**Growth rate of doming and dishing modes inside a plating cavity**

A metal surface growing up through a mask opening amplifies its own unevenness: a high spot lies nearer the supply of ions and grows faster. This page derives the rate for a small cosine-shaped unevenness of wavenumber q,

σ = v q coth(qL) / [1 + (Dq/k) coth(qL)],

where v is the mean growth speed, L the remaining depth to the mouth, D the diffusivity of the metal ions and k the first-order rate constant of deposition.

**1. Premises and conventions**

The pad is long in the z direction, so all fields depend on x (across the pad) and y (upwards, out of the metal). The side walls stand at x = ±w/2. The metal surface is y = h(x,t), and the mouth is the plane y = H.

P1. Ions move by diffusion alone, with constant D. At each instant the concentration c has the steady form belonging to the current surface shape:

∂²c/∂x² + ∂²c/∂y² = 0.

P2. The mouth is well mixed: c = c₀ at y = H, with c₀ constant.

P3. The walls are insulating and pass no ions: ∂c/∂x = 0 at x = ±w/2.

P4. Deposition consumes k c moles of ions per unit area and time. The constant k has the unit of a speed and is the same at every point of the surface, whatever its height or curvature.

P5. Each mole of ions adds a volume Ω of metal, so the surface advances along its normal at the speed Ωkc.

P6. The unevenness is small: its amplitude a satisfies qa ≪ 1 and a ≪ L. Terms of second order in a are dropped.

With n the unit normal pointing into the electrolyte, P4 and conservation of ions give D ∂c/∂n = kc at the surface. The length

ℓ = D/k

will appear throughout.

**2. The flat surface**

Let h = h₀(t), let L = H − h₀, and measure height from the surface by η = y − h₀. A solution of P1 that depends on η alone is linear:

c = c_s + Gη.

The surface condition gives DG = k c_s, so c_s = Gℓ. The mouth condition gives c_s + GL = c₀. Together,

G = c₀/(L + ℓ).

The growth speed is therefore

v = ΩDG = ΩDc₀/(L + ℓ).   (1)

**3. Which modes fit between the walls**

Add a small mode to the surface:

h = h₀(t) + a(t) cos(qx).

Let the accompanying change of concentration be f(η) cos(qx). Its x-derivative is −q f sin(qx), which must vanish at x = ±w/2 by P3. Hence sin(qw/2) = 0, and

q = 2πm/w, with m = 1, 2, 3, …

These are the modes symmetric about the centre line. For m = 1 the cosine equals 1 at the centre and −1 at both walls. A positive a is then a dome, and a negative a is a dish. The equations below are linear in a, so both grow at the same rate.

Antisymmetric modes sin(qx) satisfy P3 when cos(qw/2) = 0, that is, for q = (2m − 1)π/w. The steps below hold for them too, with sin(qx) in place of cos(qx).

**4. Concentration above the uneven surface**

Putting f(η) cos(qx) into Laplace's equation gives f″ = q²f. The mouth condition is already met by the flat solution, so f(L) = 0. The solutions with this property are

f(η) = B sinh[q(L − η)].

At the surface we need

f(0) = B sinh(qL),
f′(0) = −Bq cosh(qL).

The constant B follows from the surface condition, taken at the displaced surface η = a cos(qx). Three first-order facts are used:

• The normal derivative is (∂c/∂y − h_x ∂c/∂x)/√(1 + h_x²), where h_x = ∂h/∂x. Both h_x and ∂c/∂x are of first order, so their product is of second order, and so is h_x². To first order ∂c/∂n = ∂c/∂y.
• The flat solution has the same gradient G at every height. Moving the surface therefore changes its contribution to the flux by nothing.
• The flat solution's concentration at the displaced surface is c_s + Ga cos(qx).

The condition D ∂c/∂n = kc becomes

D[G + f′(0) cos(qx)] = k[c_s + Ga cos(qx) + f(0) cos(qx)].

The constant parts cancel because DG = k c_s. The coefficients of cos(qx) give

D f′(0) = k[Ga + f(0)].   (2)

Inserting f(0) and f′(0),

−DBq cosh(qL) = kGa + kB sinh(qL),

so that

B = −kGa / [Dq cosh(qL) + k sinh(qL)].   (3)

B has the opposite sign to a. Above a crest the electrolyte is depleted relative to the flat solution at the same height.

**5. The growth rate**

A surface y = h(x,t) with normal speed V rises vertically at ∂h/∂t = V√(1 + h_x²), which equals V to first order. By P5 and the surface condition V = ΩD ∂c/∂n, hence

dh₀/dt + (da/dt) cos(qx) = ΩD[G + f′(0) cos(qx)].

The constant part is dh₀/dt = v. The cosine part is

da/dt = ΩD f′(0) = −ΩDBq cosh(qL).

Using (3) and v = ΩDG,

da/dt = v k q cosh(qL) / [Dq cosh(qL) + k sinh(qL)] · a.

Dividing numerator and denominator by k sinh(qL) gives da/dt = σa with

**σ = v q coth(qL) / [1 + qℓ coth(qL)], ℓ = D/k.**   (4)

This rate is quasi-steady: L and v are their values at the instant considered, and both change as the cavity fills.

The kinetic side of the surface condition provides a second route. The concentration at the surface varies with amplitude

Ga + f(0) = Ga · qℓ coth(qL) / [1 + qℓ coth(qL)].

Multiplying by Ωk and using ΩkG = v/ℓ returns (4).

**6. Reading the result**

Taking the reciprocal of (4) separates the two influences:

1/σ = ℓ/v + tanh(qL)/(vq).   (5)

The first term comes from kinetics and the second from diffusion. Both are positive, so σ lies below v/ℓ and also below v q coth(qL).

Kinetic limit. When qℓ coth(qL) ≫ 1, the first term of (5) dominates and

σ → v/ℓ = vk/D.

The wavenumber has dropped out. In this limit f(0) is small compared with Ga, so a crest samples the undisturbed gradient G, and its extra speed is ΩkGa = (vk/D)a.

Diffusion limit. When qℓ coth(qL) ≪ 1, the second term dominates and

σ → v q coth(qL).

Dependence on the mode. Put u = qL. The derivative of tanh(u)/u is

(u − sinh u cosh u)/(u² cosh² u).

Since sinh u cosh u = sinh(2u)/2 > u for u > 0, this is negative. The diffusion term in (5) therefore falls as q rises, and at a given L and v a higher mode grows faster, up to the ceiling vk/D.

Uniform displacement. As q → 0, q coth(qL) → 1/L and (4) becomes

σ → v/(L + ℓ).

This must agree with the flat surface: raising it by a small amount a reduces L by a, and differentiating (1) gives a change of speed va/(L + ℓ). The two agree.

**7. Growth while the cavity fills**

Let k stay constant while the depth falls from L₀ to L₁. Because dL/dt = −v, dividing da/dt = σa by dL/dt removes the speed:

d(ln a)/dL = −σ/v = −q coth(qL)/[1 + qℓ coth(qL)].

Write s = qL and b = qℓ. Integrating from L₀ to L₁,

ln(a₁/a₀) = ∫ cosh s/(sinh s + b cosh s) ds, from s₁ = qL₁ to s₀ = qL₀.

For b ≠ 1 an antiderivative is

F(s) = [ln(sinh s + b cosh s) − bs]/(1 − b²).

To check it, differentiate:

F′ = [(cosh s + b sinh s)/(sinh s + b cosh s) − b]/(1 − b²).

Over the common denominator sinh s + b cosh s, the numerator of the square bracket is (1 − b²) cosh s, which leaves the integrand. Hence

a₁/a₀ = exp[F(s₀) − F(s₁)].   (6)

For b = 1 the denominator of the integrand is eˢ, and F(s) = s/2 − e^(−2s)/4 takes the place of the expression above.

The amplification depends on q, ℓ, L₀ and L₁. Changing c₀ alters the time needed to fill the cavity but leaves a₁/a₀ unchanged. Since σ/v < 1/ℓ, the amplification is also bounded:

a₁/a₀ < exp[(L₀ − L₁)/ℓ].   (7)

The time follows from (1). If v₀ is the speed at depth L₀, then v = v₀(L₀ + ℓ)/(L + ℓ), and integrating dt = −dL/v gives

t = [(L₀ + ℓ)² − (L₁ + ℓ)²] / [2v₀(L₀ + ℓ)].   (8)

**8. Numerical illustration: a copper pad**

A copper pad is 50 µm wide and has 20 µm of cavity remaining. The model uses an assumed diffusivity D = 500 µm²/s, an assumed rate constant k = 20 µm/s and an assumed present growth speed v₀ = 20 nm/s. The numbers below are results of this model.

The kinetic length is ℓ = D/k = 25 µm. For the lowest symmetric mode, m = 1:

q = 2π/w = 0.126 µm⁻¹
qL = 2.51
coth(qL) = 1.013
qℓ = 3.14

Equation (4) then gives

**σ = 6.09 × 10⁻⁴ s⁻¹,**

or an e-folding time 1/σ of 1640 s at the present depth and speed.

The kinetic ceiling vk/D is 8.00 × 10⁻⁴ s⁻¹, and the diffusion-limit expression v q coth(qL) is 0.00255 s⁻¹. The rate lies below both, as (5) requires, and reaches a fraction 0.761 of the kinetic ceiling. The next two symmetric modes approach that ceiling:

m = 1: σD/(vk) = 0.761
m = 2: σD/(vk) = 0.863
m = 3: σD/(vk) = 0.904

How does the rate constant decide whether the modes grow at the same rate or at different ones? The plot shows σ from (4) against k for the first three symmetric modes, with w = 50 µm, L = 20 µm, D = 500 µm²/s and v = 20 nm/s held fixed. At small k the three curves merge on the kinetic limit vk/D, while at large k they separate and level off, the lowest at its diffusion limit v q coth(qL) and the higher modes above it.

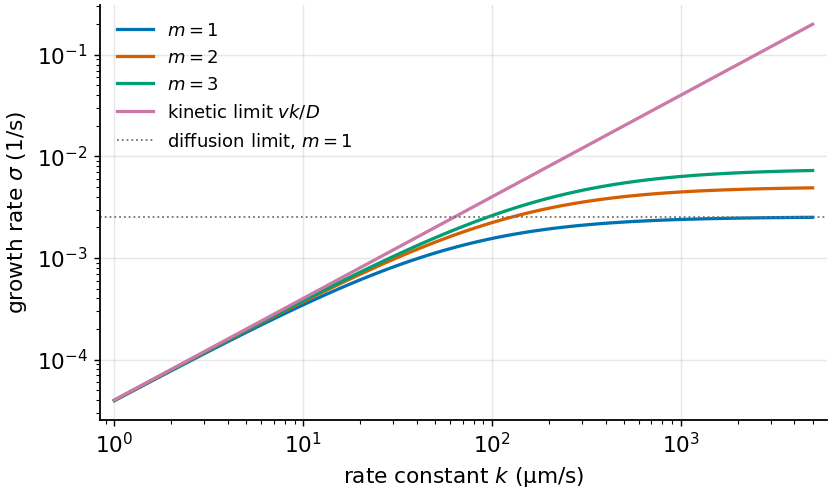

Now let the pad grow until 10 µm of cavity remains, starting from a dome of assumed amplitude a₀ = 0.2 µm. Equation (6) gives an amplification

a₁/a₀ = 1.36,

which respects the bound 1.49 from (7). The height difference between centre and wall is 2a, and it rises from 0.400 µm to 0.544 µm. By (8) this takes 444 s. A dish of the same initial amplitude deepens by the same factor.

The premises can be checked with the same numbers. At the start the diffusion time L²/D is 0.800 s, less than a hundredth of both L/v = 1000 s and 1/σ, in keeping with the steady concentration of P1. At the end qa is 0.0342 and a/L is 0.0272, both below one tenth, in keeping with P6.